## Appendix: The constant-speed assumption in plasma moulding over a rippled electrode

### The result and its premises

A conducting wall lies at $z=h\cos ky$, with the plasma on the side of larger $z$ and $kh\ll1$. Singly charged positive ions of mass $M$ start from rest at the sheath edge and cross a steady, collisionless sheath that contains no electrons. The potential is zero at the edge and $-V$ on the wall. All results are to first order in $h$.

For a flat wall at $z=0$ with the edge at $z=s$, Child's law gives

$$
\phi_0=-V\left(1-\frac zs\right)^{4/3},\qquad
v_0=v_w\left(1-\frac zs\right)^{2/3},\qquad
v_w=\sqrt{\frac{2e}{M}V},
$$

where $v_0$ is the downward speed. The field strength at the wall is $E_w=\phi_0'(0)=(4/3)(V/s)$.

Let $\theta=v_y/|v_z|$ be the tilt of the ion path at impact, in radians. Its two limits are

$$
\theta=-\frac12\frac{E_wh}{V}\sin ky=-\frac23\frac hs\sin ky\quad(ks\gg1),\qquad
\theta=-kh\sin ky\quad(ks\ll1). \tag{1}
$$

The minus sign means that ions are turned towards the crests. The short-wave amplitude does not depend on $k$. Its derivation assumes that an ion already has its full impact speed throughout the layer in which the ripple disturbs the field. This appendix drops that assumption.

### Where the assumption enters

For $ks\gg1$, take the disturbance of the potential to obey Laplace's equation and to decay away from the wall. The wall must remain at $-V$, so to first order in $h$

$$
\delta\phi=-E_wh\,e^{-kz}\cos ky,\qquad
E_y=-kE_wh\,e^{-kz}\sin ky. \tag{2}
$$

To this order the transverse force may be summed along the undisturbed vertical path. An ion spends the time $dz/v_0$ in the height $dz$, and therefore arrives with

$$
v_y=-\frac{eE_wh}{M}\sin ky\int_0^s\frac{k\,e^{-kz}}{v_0(z)}\,dz. \tag{3}
$$

The assumption enters here: $v_0(z)$ is replaced by $v_w$. With the upper limit moved to infinity, the integral becomes $1/v_w$. Division by $v_w$ and use of $Mv_w^2/2=eV$ give the first limit in (1).

The second limit does not need this step. For $ks\ll1$ the sheath follows the wall, and its potential is $\phi_0(z-h\cos ky)$. The transverse force is then $-kh\sin ky$ times the downward force at every height. Both velocity components start from zero, so they keep the same ratio, which is the second limit in (1).

### The first correction

Keep $v_0(z)$ in (3) and write $\kappa=ks$. The short-wave tilt is multiplied by

$$
F(\kappa)=\kappa\int_0^1\frac{e^{-\kappa u}}{(1-u)^{2/3}}\,du
=3\kappa\int_0^1e^{-\kappa(1-w^3)}\,dw,
$$

where $u=z/s$ and $1-u=w^3$. For large $\kappa$ the exponential selects small $u$, where

$$
(1-u)^{-2/3}=1+\frac23u+\frac59u^2+\dots
$$

Since $\kappa\int_0^\infty u^n e^{-\kappa u}du=n!/\kappa^n$, integration term by term gives

$$
F(\kappa)=1+\frac{2}{3\kappa}+\frac{10}{9\kappa^2}+O(\kappa^{-3}). \tag{4}
$$

The corrected tilt is therefore

$$
\theta=-\frac23\frac hs\left(1+\frac{2}{3ks}+\dots\right)\sin ky. \tag{5}
$$

The correction is positive because an ion is slower higher in the layer and has more time there to be deflected. It also removes the independence of $k$: the added amplitude is $(4/9)(h/ks^2)$, which grows with the ripple wavelength $\lambda=2\pi/k$.

The full integral $F(\kappa)$ lies above both truncations of (4), and all three curves approach the constant-speed value 1 as $\kappa=ks$ grows. The second correction term brings the expansion closer to the integral, but a visible gap remains at the smallest $\kappa$ shown. The factor depends on $\kappa$ alone, so no other parameter has to be fixed.

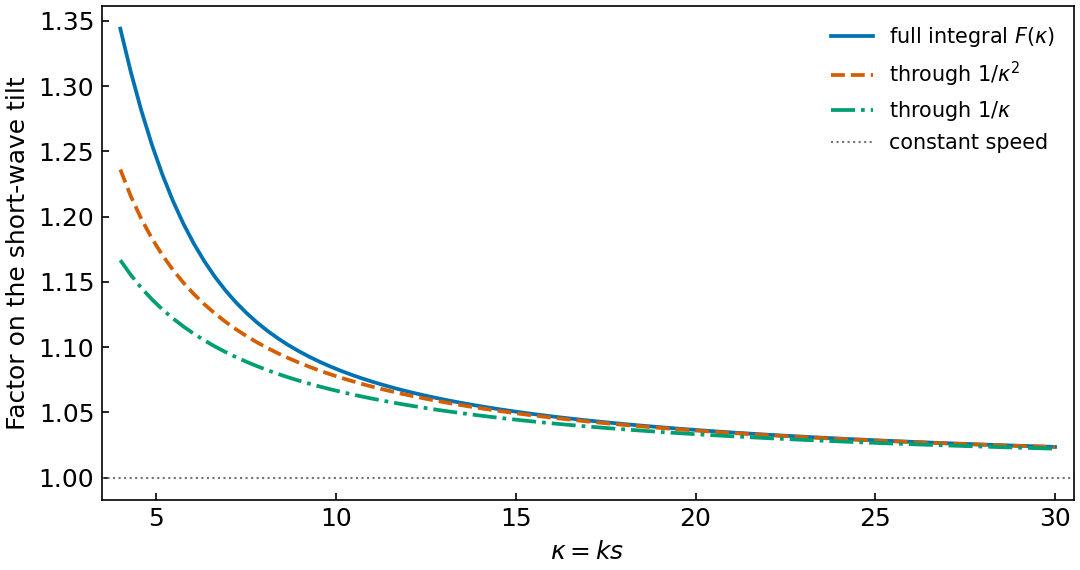

The fractional correction has a second reading. The ratio of the two amplitudes in (1) is

$$
\frac{(2/3)(h/s)}{kh}=\frac{2}{3ks}.
$$

Thus the first fractional correction equals the uncorrected tilt amplitude divided by the largest slope of the wall.

### Space charge does not alter this correction

Equation (2) omits the change $\delta n$ in ion density. This omission must be checked before (5) can be called the first correction.

In a layer of thickness $1/k$, the undisturbed density $n_0$ and speed $v_0$ are uniform to leading order in $1/(ks)$. Let $\mathbf w$ be the disturbance of the ion velocity. The steady momentum and continuity equations become

$$
v_w\,\partial_z\mathbf w=\frac eM\nabla\delta\phi,\qquad
v_w\,\partial_z\delta n=n_0\nabla\cdot\mathbf w .
$$

The divergence of the first equation contains $\nabla^2\delta\phi=0$. Since $\mathbf w$ vanishes far above the layer, $\nabla\cdot\mathbf w=0$, and the second equation then gives $\delta n=0$. Above a crest, the focusing of ions and their higher speed cancel in the density.

A density change first appears through the gradients of $n_0$ and $v_0$. It is of order $\delta n/n_0\sim(E_wh/V)/(2ks)$. At the wall $en_0/\varepsilon_0=(4/9)(V/s^2)$, so the new source in Poisson's equation, compared with $k^2E_wh$, is of order

$$
\frac49\frac{V}{s^2}\,\frac12\frac{E_wh}{V}\,\frac1{ks}\,\frac1{k^2E_wh}=\frac{2}{9(ks)^3}.
$$

Both correction terms written in (4) therefore stand. One premise remains: the response of the sheath edge, where the disturbance (2) has fallen by the factor $e^{-ks}$, is left out.

### Size for a rippled aluminium electrode in oxygen

Consider a model electrode of aluminium, treated as an equipotential, in an oxygen plasma. The assumed ion is $\mathrm{O_2^+}$, with mass 31.998 amu. The assumed steady sheath voltage is 300 V, the assumed ion current density is 10 A/m², and the assumed ripple amplitude is $h=$ 0.01 mm. Child's law fixes the sheath thickness:

$$
s=\left(\frac{4\varepsilon_0Vv_w}{9J}\right)^{1/2}.
$$

This gives $s=$ 2.24 mm. The uncorrected tilt amplitude is 2.98 mrad for every wavelength in the short-wave limit. The table applies (4) to three assumed wavelengths. The last column includes both correction terms.

| $\lambda$ (mm) | $ks$ | First term, $2/(3ks)$ (%) | Second term, $10/(9k^2s^2)$ (%) | Corrected tilt amplitude (mrad) |
|---:|---:|---:|---:|---:|
| 0.5 | 28.2 | 2.37 | 0.140 | 3.05 |
| 1 | 14.1 | 4.73 | 0.560 | 3.13 |
| 2 | 7.04 | 9.47 | 2.24 | 3.32 |

For the middle wavelength, the first correction raises the tilt by 4.73 %, or 0.141 mrad. The largest wall slope there is 62.8 mrad, so the ions still arrive much closer to the mean normal of the electrode than to the local normal on its steepest flanks.

In terms of wavelength the first correction is $\lambda/(3\pi s)$. It reaches one tenth at $\lambda=3\pi s/10$, which is 2.11 mm in this model. At fixed voltage, Child's law gives $s\propto J^{-1/2}$, so the fractional correction at a given wavelength grows as $J^{1/2}$.